# Solution key: orders of a radical chain in precursor vapour

**To show.** A precursor A decomposes by a chain in which a radical b attacks A and a radical m dissociates. Initiation is first order in A. When the chains are long, the overall order in A is 3/2 for termination by b + b, 1 for b + m, and 1/2 for m + m.

## 1. Premises and conventions

The model system is pure trimethylgallium vapour, A = Ga(CH₃)₃, with b = CH₃ and m = (CH₃)₂GaCH₂. The following mechanism is assumed.

| Step | Reaction | Events per volume and time |
|---|---|---|
| Initiation | Ga(CH₃)₃ → Ga(CH₃)₂ + CH₃ | $k_i a$ |
| Follow-up | Ga(CH₃)₂ → GaCH₃ + CH₃ | equal to $k_i a$, see below |
| Attack | CH₃ + Ga(CH₃)₃ → CH₄ + (CH₃)₂GaCH₂ | $k_p a b$ |
| Dissociation | (CH₃)₂GaCH₂ → CH₃ + CH₃GaCH₂ | $k_d m$ |
| Termination bb | 2 CH₃ → C₂H₆ | $k_{bb} b^2$ |
| Termination bm | CH₃ + (CH₃)₂GaCH₂ → (CH₃)₂GaC₂H₅ | $k_{bm} b m$ |
| Termination mm | 2 (CH₃)₂GaCH₂ → (CH₃)₂GaCH₂CH₂Ga(CH₃)₂ | $k_{mm} m^2$ |

Here $a$, $b$ and $m$ are number densities. Each rate constant counts reaction events, so one bb or mm event removes two radicals of the same kind. The further premises are:

1. The temperature is uniform and fixed, and the rate constants do not depend on pressure. No third-body density therefore appears in the rates.
2. The radicals are in a quasi-steady state: their net rates of formation are set to zero at the current value of $a$.
3. Ga(CH₃)₂ is lost by the follow-up step alone. Its steady state makes that step as fast as initiation, so the two steps together supply methyl at the rate $2k_i a$.
4. Products do not react further, and wall reactions and transport are left out.

The rate of precursor consumption is
$$r=-\frac{da}{dt}=k_i a+k_p a b .$$
The overall order is the logarithmic slope at fixed temperature,
$$n=\frac{d\ln r}{d\ln a}.$$
The chain length is the number of attack events per initiation event,
$$\nu=\frac{k_p a b}{k_i a}=\frac{k_p b}{k_i},\qquad\text{so that}\qquad r=k_i a\,(1+\nu). \tag{1}$$
Long chains means $\nu\gg1$.

## 2. The two radical balances

Collecting gains and losses of b gives
$$0=2k_i a-k_p a b+k_d m-2k_{bb}b^2-k_{bm}bm. \tag{2}$$
For m, attack is the source, while dissociation and termination are the losses:
$$0=k_p a b-k_d m-k_{bm}bm-2k_{mm}m^2. \tag{3}$$
In the sum of (2) and (3) the propagation terms cancel, because each propagation step replaces one radical by another. Division by 2 leaves
$$k_i a=k_{bb}b^2+k_{bm}bm+k_{mm}m^2. \tag{4}$$
There is one termination event per initiation event.

Each of the three termination channels is now taken alone. Equations (3) and (4) are solved before the long-chain limit is applied.

## 3. Termination by b + b

Set $k_{bm}=k_{mm}=0$. Equation (4) gives
$$b=\sqrt{\frac{k_i a}{k_{bb}}},$$
and (3) gives $m=k_p a b/k_d$. The consumption rate is
$$r=k_i a+k_p\sqrt{\frac{k_i}{k_{bb}}}\;a^{3/2}.$$
To find its order, use $r=k_i a(1+\nu)$. Since $\nu=k_p b/k_i$ is proportional to $a^{1/2}$, $d\nu/d\ln a=\nu/2$, and
$$n=1+\frac{1}{1+\nu}\,\frac{\nu}{2}=\frac32-\frac{1}{2(1+\nu)}.$$
As $\nu\to\infty$, $n\to 3/2$.

## 4. Termination by b + m

Set $k_{bb}=k_{mm}=0$. Equation (4) gives $k_{bm}bm=k_i a$, hence
$$m=\frac{k_i a}{k_{bm}b}.$$
Insert both expressions into (3):
$$k_p a b=\frac{k_d k_i a}{k_{bm}b}+k_i a .$$
The factor $a$ cancels. Multiplication by $b$ then yields
$$k_p b^2-k_i b-\frac{k_d k_i}{k_{bm}}=0 .$$
The product of the two roots is negative, so there is one positive root:
$$b=\frac{k_i+\sqrt{k_i^2+4k_pk_dk_i/k_{bm}}}{2k_p}.$$
This density does not contain $a$. By (1), $\nu$ is then independent of $a$ too, and $r=k_i a(1+\nu)$ is proportional to $a$. Therefore
$$n=1$$
for every chain length in this case.

The long-chain rate follows from the quadratic written in terms of $\nu$:
$$\nu^2-\nu=\frac{k_pk_d}{k_ik_{bm}}.$$
For $\nu\gg1$ the left side tends to $\nu^2$, and
$$r\to k_i a\,\nu\to\sqrt{\frac{k_ik_pk_d}{k_{bm}}}\;a .$$

## 5. Termination by m + m

Set $k_{bb}=k_{bm}=0$. Equation (4) gives
$$m=\sqrt{\frac{k_i a}{k_{mm}}}.$$
Since $2k_{mm}m^2=2k_i a$, (3) becomes
$$k_p a b=k_d m+2k_i a .$$
The consumption rate is therefore
$$r=3k_i a+k_d\sqrt{\frac{k_i}{k_{mm}}}\;a^{1/2}.$$
The first term has order 1 and the second has order 1/2. In units of $k_i a$ the first term is 3, the total is $1+\nu$, and the second is $\nu-2$. The order of the sum is the average weighted by these contributions:
$$n=\frac{3+\tfrac12(\nu-2)}{1+\nu}=\frac12+\frac{3}{2(1+\nu)}.$$
As $\nu\to\infty$, $n\to1/2$.

The three long-chain results are:

| Termination | Long-chain rate $r$ | Order in A |
|---|---|---|
| b + b | $k_p(k_i/k_{bb})^{1/2}a^{3/2}$ | 3/2 |
| b + m | $(k_ik_pk_d/k_{bm})^{1/2}a$ | 1 |
| m + m | $k_d(k_i/k_{mm})^{1/2}a^{1/2}$ | 1/2 |

This proves the statement.

## 6. All three channels together

The illustration needs the order when the channels compete. First, the propagation steps must be shown to balance. The termination losses in (3) obey
$$k_{bm}bm+2k_{mm}m^2\le 2\left(k_{bb}b^2+k_{bm}bm+k_{mm}m^2\right)=2k_i a,$$
where the equality is (4). Dividing (3) by $k_p a b=\nu k_i a$ gives
$$1-\frac{2}{\nu}\le\frac{k_d m}{k_p a b}\le1. \tag{5}$$
For long chains this ratio tends to 1, so
$$\frac{m}{b}=q,\qquad q=\frac{k_p a}{k_d}.$$
Insert $m=qb$ into (4):
$$b=\sqrt{\frac{k_i a}{D}},\qquad D=k_{bb}+k_{bm}q+k_{mm}q^2. \tag{6}$$
By (1), the initiation term is the fraction $1/(1+\nu)$ of $r$ and drops out in the same limit. The long-chain rate is
$$r=k_p a\sqrt{\frac{k_i a}{D}}. \tag{7}$$
Because $q$ is proportional to $a$, $dD/d\ln a=k_{bm}q+2k_{mm}q^2$. Differentiating the logarithm of (7) gives
$$n=\frac32-\frac{k_{bm}q+2k_{mm}q^2}{2D}.$$
Define the shares of termination events
$$f_{bb}=\frac{k_{bb}}{D},\qquad f_{bm}=\frac{k_{bm}q}{D},\qquad f_{mm}=\frac{k_{mm}q^2}{D},$$
whose sum is 1. Then
$$n=\frac32-\frac12 f_{bm}-f_{mm}=\frac32 f_{bb}+f_{bm}+\frac12 f_{mm}. \tag{8}$$
The order is the average of the three separate orders, weighted by the shares of termination. Setting one share to 1 recovers the corresponding row of the table in Section 5.

## 7. Numerical illustration

Take pure trimethylgallium vapour at 650 K and 1000 Pa. The vapour is treated as an ideal gas, so $a=p/(k_BT)$. At fixed temperature $a$ is proportional to $p$, and the order in pressure equals the order in $a$. All rate constants below are assumed parameters of the model.

| Constant | Assumed value | Unit |
|---|---|---|
| $k_i$ | 10⁻⁵ | s⁻¹ |
| $k_p$ | 5 × 10⁻¹⁵ | cm³ s⁻¹ |
| $k_d$ | 10⁴ | s⁻¹ |
| $k_{bb}$ | 5 × 10⁻¹¹ | cm³ s⁻¹ |
| $k_{bm}$ | 10⁻¹⁰ | cm³ s⁻¹ |
| $k_{mm}$ | 5 × 10⁻¹¹ | cm³ s⁻¹ |

**Densities.** The precursor density is $a=$ 1.11 × 10¹⁷ cm⁻³, and the radical ratio is $q=k_pa/k_d=$ 0.0557. Equation (6) gives a methyl density $b=$ 1.41 × 10¹¹ cm⁻³, and $m=qb=$ 7.88 × 10⁹ cm⁻³.

**Chain length.** Equation (1) gives $\nu=k_pb/k_i=$ 70.7. The corresponding value of $2/\nu$, which bounds the imbalance of the propagation steps in (5), is 0.028. The long-chain formulas are therefore used.

**Rate and order.** Equation (7) gives $r=$ 7.88 × 10¹³ cm⁻³ s⁻¹. The termination shares and their contributions to (8) are:

| Channel | Share of events | Separate order | Contribution to $n$ |
|---|---|---|---|
| b + b | 0.897 | 3/2 | 1.35 |
| b + m | 0.100 | 1 | 0.100 |
| m + m | 0.00279 | 1/2 | 0.00139 |

The sum is $n=$ 1.447. Methyl recombination has a share of 0.897, which places the order nearer to 3/2 than to 1.

**Check without the long-chain limit.** Equations (3) and (4) are solved numerically for $b$ and $m$ at the precursor densities $(1-s)a$ and $(1+s)a$, with $s=$ 0.01. The full rate $r=k_i a+k_p a b$ is evaluated at both densities. Its logarithmic slope,
$$n=\frac{\ln(r_+/r_-)}{\ln[(1+s)/(1-s)]},$$
is 1.441. This agrees with the long-chain order to within 2 percent.

How does the order change with pressure as termination shifts from b + b to m + m? The plot shows the long-chain order (8) and the slope from the full balances at 650 K, with the rate constants of the table held fixed. The long-chain order falls from near 3/2 to near 1/2 and passes through 1 at $q=1$, which corresponds to 1.79 × 10⁴ Pa; the full result lies clearly below it at the low-pressure end, where the chains are shortest.

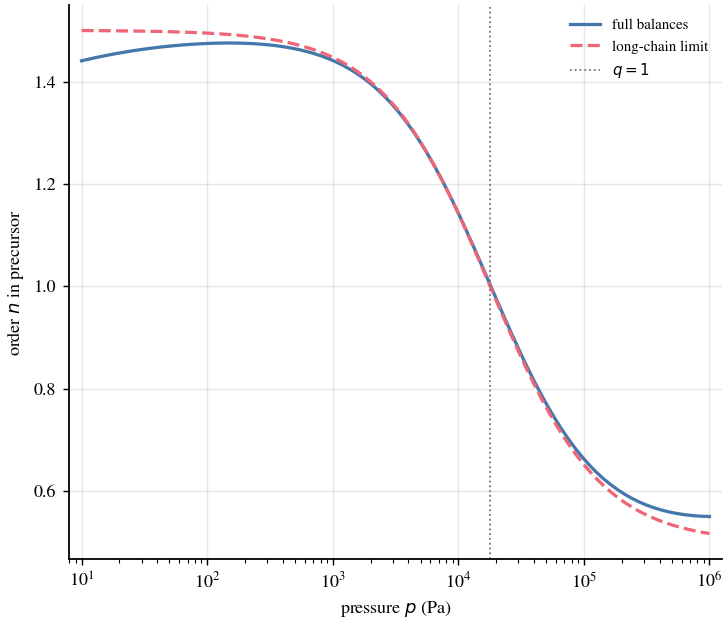

**Answer.** For the assumed constants, the methyl-carried chain in trimethylgallium vapour has the long-chain order 1.45 in precursor at the stated temperature and pressure.